# Why is a non-orthogonal Slater determinant an exponential of single excitations?

I am comparing two ground states of a half-filled Hückel polyene ring, one with equal bonds and one with alternating bonds. Both are Slater determinants, and the dimerised one contains double and higher excitations out of the uniform one. Thouless's theorem says that an exponential of *single* excitations connects them anyway. How is this proved, prefactor included, and how do I get overlaps and density matrices from the amplitudes? I would like two independent proofs, and to know what each assumes.

---

## Answer

### Conventions and statement

Take $M$ orthonormal spin orbitals, with $\{c_p,c_q^\dagger\}=\delta_{pq}$ and $\{c_p,c_q\}=0$. The indices $i,j$ run over the $N$ occupied orbitals (block $o$), $a,b$ over the virtual ones (block $v$), and $p,q$ over all. With a unitary matrix $U$, let

$$|\Phi\rangle=c_1^\dagger\cdots c_N^\dagger|0\rangle,\qquad |\Phi'\rangle=b_1^\dagger\cdots b_N^\dagger|0\rangle,\qquad b_q^\dagger=\sum_p c_p^\dagger U_{pq}.$$

When $|\Phi'\rangle$ is multiplied out, the terms proportional to $|\Phi\rangle$ contain each occupied operator once and carry the sign of their permutation. Hence

$$\langle\Phi|\Phi'\rangle=\det U_{oo},\tag{1}$$

and non-orthogonality means that $U_{oo}$ is invertible.

For any $(M-N)\times N$ matrix $Z$, define

$$\hat Z=\sum_{ai}Z_{ai}c_a^\dagger c_i,\qquad |Z\rangle=e^{\hat Z}|\Phi\rangle.$$

Each factor $\hat Z$ takes an electron out of the occupied set, so the series stops by order $N$. Since $\langle\Phi|c_a^\dagger=0$, we have $\langle\Phi|\hat Z=0$ and $\langle\Phi|Z\rangle=1$.

**Theorem.** If $\langle\Phi|\Phi'\rangle\neq0$, then

$$|\Phi'\rangle=\det(U_{oo})\,e^{\hat Z}|\Phi\rangle,\qquad Z=U_{vo}U_{oo}^{-1},\tag{2}$$

and this $Z$ is unique. For any two amplitude matrices,

$$\langle Z'|Z\rangle=\det(1+Z'^\dagger Z).\tag{3}$$

The density matrix $\rho_{pq}=\langle Z|c_q^\dagger c_p|Z\rangle/\langle Z|Z\rangle$ has the blocks

$$\rho=\begin{pmatrix}G&GZ^\dagger\\ ZG&ZGZ^\dagger\end{pmatrix},\qquad G=(1+Z^\dagger Z)^{-1},\tag{4}$$

where $G$ exists because $1+Z^\dagger Z$ is positive definite.

### Route 1: algebra of the coefficient matrix

For any $M\times N$ matrix $C$, let $|D(C)\rangle$ be the ordered product of the $N$ operators $\sum_p c_p^\dagger C_{pj}$ acting on the vacuum. Anticommutation gives

$$|D(C)\rangle=\sum_{p_1<\dots<p_N}\det C_{[p_1\dots p_N]}\;c_{p_1}^\dagger\cdots c_{p_N}^\dagger|0\rangle,$$

where the bracket selects rows. The product rule for determinants, with any $N\times N$ matrix $T$, and the Cauchy–Binet formula then give

$$|D(CT)\rangle=\det T\,|D(C)\rangle,\qquad \langle D(C')|D(C)\rangle=\det(C'^\dagger C).\tag{5}$$

A one-body operator $\hat X=\sum_{pq}X_{pq}c_p^\dagger c_q$ obeys $[\hat X,c_q^\dagger]=\sum_p c_p^\dagger X_{pq}$. Summing the nested commutators yields $e^{\hat X}c_q^\dagger e^{-\hat X}=\sum_p c_p^\dagger(e^X)_{pq}$. Insert $e^{-\hat X}e^{\hat X}$ after each factor of the product and use $e^{\hat X}|0\rangle=|0\rangle$:

$$e^{\hat X}|D(C)\rangle=|D(e^XC)\rangle.\tag{6}$$

**Existence.** The matrix $X$ belonging to $\hat Z$ has $Z$ in its $vo$ block and zeros elsewhere. Thus $X^2=0$ and $e^X=1+X$. Applying (6) to $|\Phi\rangle$ gives

$$|Z\rangle=|D(C_Z)\rangle,\qquad C_Z=\begin{pmatrix}1\\ Z\end{pmatrix}.$$

Every $|Z\rangle$ is therefore a determinant. The coefficient matrix of $|\Phi'\rangle$ factorises as

$$\begin{pmatrix}U_{oo}\\U_{vo}\end{pmatrix}=\begin{pmatrix}1\\U_{vo}U_{oo}^{-1}\end{pmatrix}U_{oo},$$

and the first rule in (5) turns this into (2).

**Uniqueness.** Replacing row $i$ of the unit block of $C_Z$ by row $a$ gives a minor equal to $Z_{ai}$. So $Z_{ai}$ is the coefficient of $c_a^\dagger c_i|\Phi\rangle$ divided by that of $|\Phi\rangle$, a ratio fixed by the state.

Replacing two rows gives $Z_{ai}Z_{bj}-Z_{aj}Z_{bi}$ as the coefficient of $c_a^\dagger c_i\,c_b^\dagger c_j|\Phi\rangle$ in $|Z\rangle$. The higher excitations you noticed are minors of $Z$ and carry no new parameters.

**Overlap.** Since $C_{Z'}^\dagger C_Z=1+Z'^\dagger Z$, the second rule in (5) is (3).

**Density matrix.** Equations (5) and (6) give $\langle Z|e^{\lambda\hat X}|Z\rangle=\det(C_Z^\dagger e^{\lambda X}C_Z)$. Take the logarithmic derivative at $\lambda=0$, using Jacobi's formula $d\ln\det A=\operatorname{tr}(A^{-1}dA)$ for invertible $A$:

$$\operatorname{tr}(X\rho)=\operatorname{tr}(G\,C_Z^\dagger XC_Z)=\operatorname{tr}(X\,C_ZGC_Z^\dagger).$$

This holds for every $X$, so $\rho=C_ZGC_Z^\dagger$, which is (4).

### Route 2: the operators that annihilate the state

The anticommutation rules give $[\hat Z,c_a]=-\sum_iZ_{ai}c_i$ and $[\hat Z,c_j^\dagger]=\sum_aZ_{aj}c_a^\dagger$. Both results commute with $\hat Z$, so

$$d_a\equiv e^{\hat Z}c_ae^{-\hat Z}=c_a-\sum_iZ_{ai}c_i,\qquad f_j^\dagger\equiv e^{\hat Z}c_j^\dagger e^{-\hat Z}=c_j^\dagger+\sum_aZ_{aj}c_a^\dagger.$$

Because $c_a$ and $c_j^\dagger$ annihilate $|\Phi\rangle$,

$$d_a|Z\rangle=0,\qquad f_j^\dagger|Z\rangle=0.\tag{7}$$

**Existence.** We have

$$\{d_a,b_j^\dagger\}=(U_{vo}-ZU_{oo})_{aj},$$

which vanishes for $Z=U_{vo}U_{oo}^{-1}$. With this choice $d_a$ anticommutes through all the creators in $|\Phi'\rangle$ and annihilates the vacuum. Multiplying $d_a|\Phi'\rangle=0$ by $e^{-\hat Z}$ gives

$$c_a\,e^{-\hat Z}|\Phi'\rangle=0\quad\text{for every }a.$$

The state $e^{-\hat Z}|\Phi'\rangle$ thus has $N$ electrons and no virtual orbital occupied. The electrons must fill the remaining $N$ orbitals, so the state is $\kappa|\Phi\rangle$. Projecting on $\langle\Phi|$ and using $\langle\Phi|\hat Z=0$ gives $\kappa=\langle\Phi|\Phi'\rangle$. With (1), this proves (2).

**Uniqueness.** Suppose $|\Phi'\rangle$ is proportional to both $|Z\rangle$ and $|Y\rangle$. Subtracting their $d_a$ conditions gives $\sum_i(Z-Y)_{ai}c_i|\Phi'\rangle=0$. Project on $\langle\Phi|c_j^\dagger$ and use $\langle\Phi|c_j^\dagger c_i=\delta_{ij}\langle\Phi|$. The result is $(Z-Y)_{aj}\langle\Phi|\Phi'\rangle=0$, so $Y=Z$.

**Density matrix.** For $\langle Z'|Z\rangle\neq0$, define the transition density

$$\tau_{pq}=\frac{\langle Z'|c_q^\dagger c_p|Z\rangle}{\langle Z'|Z\rangle}.$$

Let $d_a'$ be built from $Z'$. By (7), the matrix elements of $c_q^\dagger d_a$ and $d_a'^\dagger c_p$ vanish, and that of $f_j^\dagger c_i=\delta_{ij}-c_if_j^\dagger$ is $\delta_{ij}\langle Z'|Z\rangle$. In the same order, these statements read

$$\tau_{aq}=\sum_iZ_{ai}\tau_{iq},\qquad \tau_{pa}=\sum_i\tau_{pi}(Z'^\dagger)_{ia},\qquad \tau_{oo}+\tau_{ov}Z=1.$$

The second gives $\tau_{ov}=\tau_{oo}Z'^\dagger$, and the third becomes $\tau_{oo}(1+Z'^\dagger Z)=1$. The first supplies the lower blocks:

$$\tau=\begin{pmatrix}1\\Z\end{pmatrix}(1+Z'^\dagger Z)^{-1}\begin{pmatrix}1&Z'^\dagger\end{pmatrix}.\tag{8}$$

Setting $Z'=Z$ gives (4).

**Overlap.** The function $S(\lambda)=\langle Z'|e^{\lambda\hat Z}|\Phi\rangle$ is a polynomial with $S(0)=1$. It is nonzero near $\lambda=0$, where (8) applies with $\lambda Z$ in place of $Z$:

$$\frac1S\frac{dS}{d\lambda}=\sum_{ai}Z_{ai}\tau_{ia}=\operatorname{tr}\left[(1+\lambda Z'^\dagger Z)^{-1}Z'^\dagger Z\right].$$

By Jacobi's formula, $\det(1+\lambda Z'^\dagger Z)$ has the same logarithmic derivative, and it also starts at 1. The two polynomials agree on an interval and hence for all $\lambda$. Setting $\lambda=1$ gives (3).

### What each route assumes

**Both** use finite $M$, equal electron numbers, an orthonormal reference basis, Jacobi's formula and $\det U_{oo}\neq0$. The last condition is necessary: since $\langle\Phi|Z\rangle=1$, no nonzero multiple of $|Z\rangle$ is orthogonal to $|\Phi\rangle$.

Neither uses the unitarity of $U$, so (2) also holds when the orbitals of $|\Phi'\rangle$ are non-orthogonal. Unitarity normalises $|\Phi'\rangle$, which adds the relation $|\det U_{oo}|^2\det(1+Z^\dagger Z)=1$.

**Route 1** assumes that the state is given as a product of orbitals, and it relies on the expansion in minors and on Cauchy–Binet. It obtains the overlap first, without dividing by it, so orthogonal pairs $|Z'\rangle$, $|Z\rangle$ need no separate argument. The density follows by differentiation.

**Route 2** assumes $M-N$ annihilation conditions and a definite electron number. The product form enters in checking those conditions and in evaluating $\kappa$. It therefore proves more: any $N$-electron state annihilated by all the $d_a$ is a multiple of $|Z\rangle$. The electron number is needed because the vacuum obeys the same conditions. This route obtains the density first, dividing by the overlap, and reaches orthogonal pairs by polynomial continuation.

### Your ring

Take $L=2n$ orthonormal sites, with $n\ge3$ odd and site labels modulo $L$. Fill them with $L$ non-interacting electrons governed by

$$h=-t\sum_{r=0}^{L-1}\left[1+(-1)^r\delta\right]\big(|r\rangle\langle r+1|+|r+1\rangle\langle r|\big),\qquad t>0,\quad|\delta|<1.$$

At $\delta=0$ the plane waves $|k\rangle=L^{-1/2}\sum_re^{\mathrm ikr}|r\rangle$ have energy $-2t\cos k$. The ground state $|\Phi\rangle$ doubly occupies $k=2\pi m/L$ with integer $|m|\le(n-1)/2$; sums and products below run over these $k$. It is non-degenerate because odd $n$ keeps $k=\pm\pi/2$ off the grid.

Dimerisation couples each occupied $|k\rangle$ to the virtual $|k+\pi\rangle$. In this pair of states,

$$h_k=-2t\begin{pmatrix}\cos k&-\mathrm i\delta\sin k\\ \mathrm i\delta\sin k&-\cos k\end{pmatrix}.$$

The lower eigenvector is $(\cos\theta_k,\ \mathrm i\sin\theta_k)^T$, with $\tan2\theta_k=\delta\tan k$ and $|\theta_k|<\pi/4$. Hence $U_{oo}$ is diagonal with positive entries $\cos\theta_k$, and $Z_{k+\pi,k}=\mathrm i\tan\theta_k$. Including both spins $\sigma$, equation (2) gives the dimerised ground state

$$|\Phi_\delta\rangle=S_0\exp\Big(\mathrm i\sum_{k\sigma}\tan\theta_k\,c_{k+\pi,\sigma}^\dagger c_{k\sigma}\Big)|\Phi\rangle,\qquad S_0=\langle\Phi|\Phi_\delta\rangle=\prod_k\cos^2\theta_k.$$

Reversing $\delta$ reverses $Z$. By (3), the two bond patterns have the overlap

$$S_-=\langle\Phi_{-\delta}|\Phi_\delta\rangle=S_0^2\prod_k(1-\tan^2\theta_k)^2=\prod_k\frac1{1+\delta^2\tan^2k}.$$

For each spin, (4) gives $\rho_{kk}=\cos^2\theta_k$, $\rho_{k+\pi,k}=\mathrm i\sin\theta_k\cos\theta_k$ and $\rho_{k+\pi,k+\pi}=\sin^2\theta_k$. The mean number of promoted electrons is $N_v=2\sum_k\sin^2\theta_k$. Transforming to sites gives the spin-summed bond order

$$p_r=2\operatorname{Re}\rho_{r,r+1}=\frac2L\sum_k\left[\cos k\cos2\theta_k+(-1)^r\sin k\sin2\theta_k\right].$$

The alternation $\Delta p=p_0-p_1=(4/L)\sum_k\sin k\sin2\theta_k$ comes from the off-diagonal blocks $ZG$ and $GZ^\dagger$.

With an assumed dimerisation $\delta$ = 0.1, the model gives:

| $L$ | $S_0$ | $S_-$ | $N_v$ | $\Delta p$ |
|---|---|---|---|---|
| 6 | 0.985 | 0.943 | 0.0293 | 0.197 |
| 18 | 0.858 | 0.531 | 0.298 | 0.311 |
| 50 | 0.474 | 0.0336 | 1.35 | 0.344 |
| 102 | 0.186 | 2.40 × 10⁻⁴ | 2.96 | 0.345 |

Down the table both overlaps fall and more electrons are promoted. Since $|\theta_k|<\pi/4$, every finite ring of this family has $S_0>0$, so the theorem applies, and each amplitude satisfies $|Z_{k+\pi,k}|<1$.

The longer the ring, the more steeply $S_0$ falls with dimerisation, as the curves of $S_0=\prod_k\cos^2\theta_k$ against $\delta$ show on a logarithmic scale for $L$ = 6, 18, 50 and 102. The vertical line marks the value $\delta$ = 0.1 used in the table. For the longest ring the prefactor in (2) drops by several orders of magnitude without reaching zero, so the excitations generated by $e^{\hat Z}$ come to carry almost all the weight of $|\Phi_\delta\rangle$.

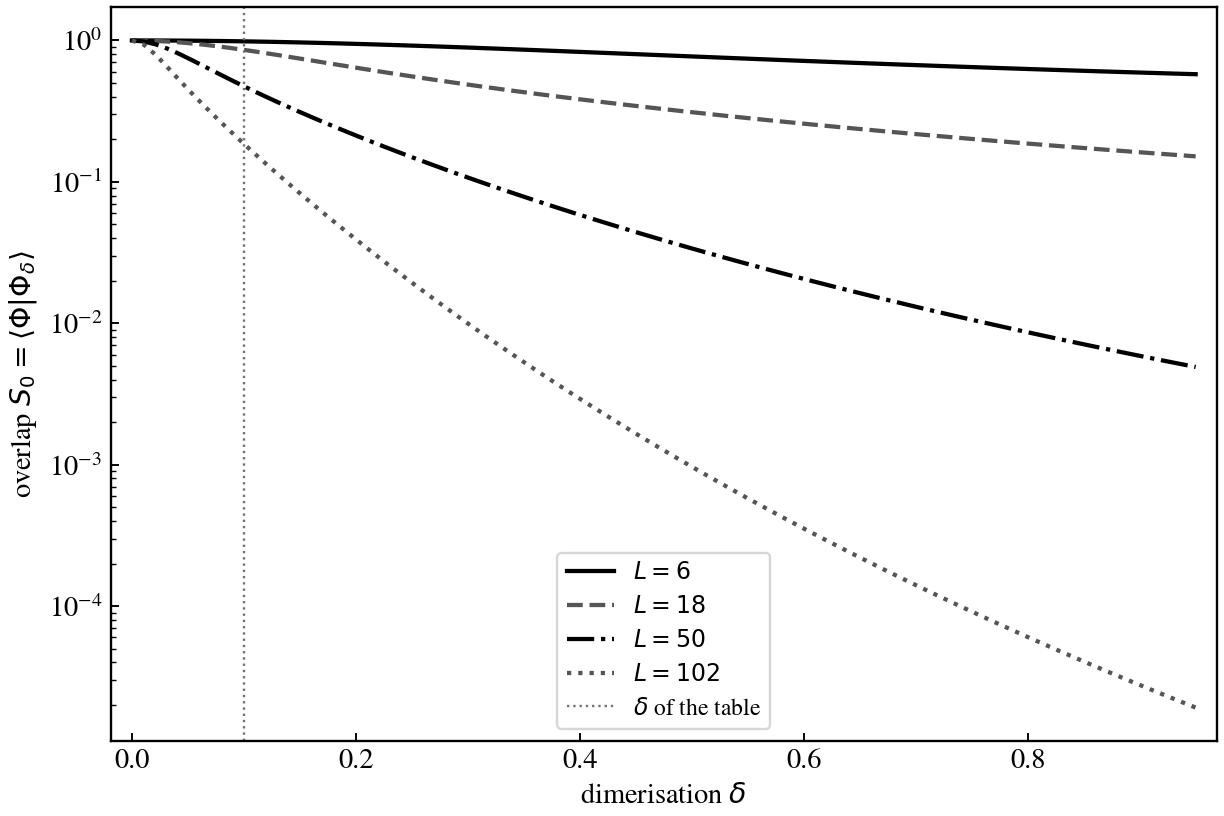

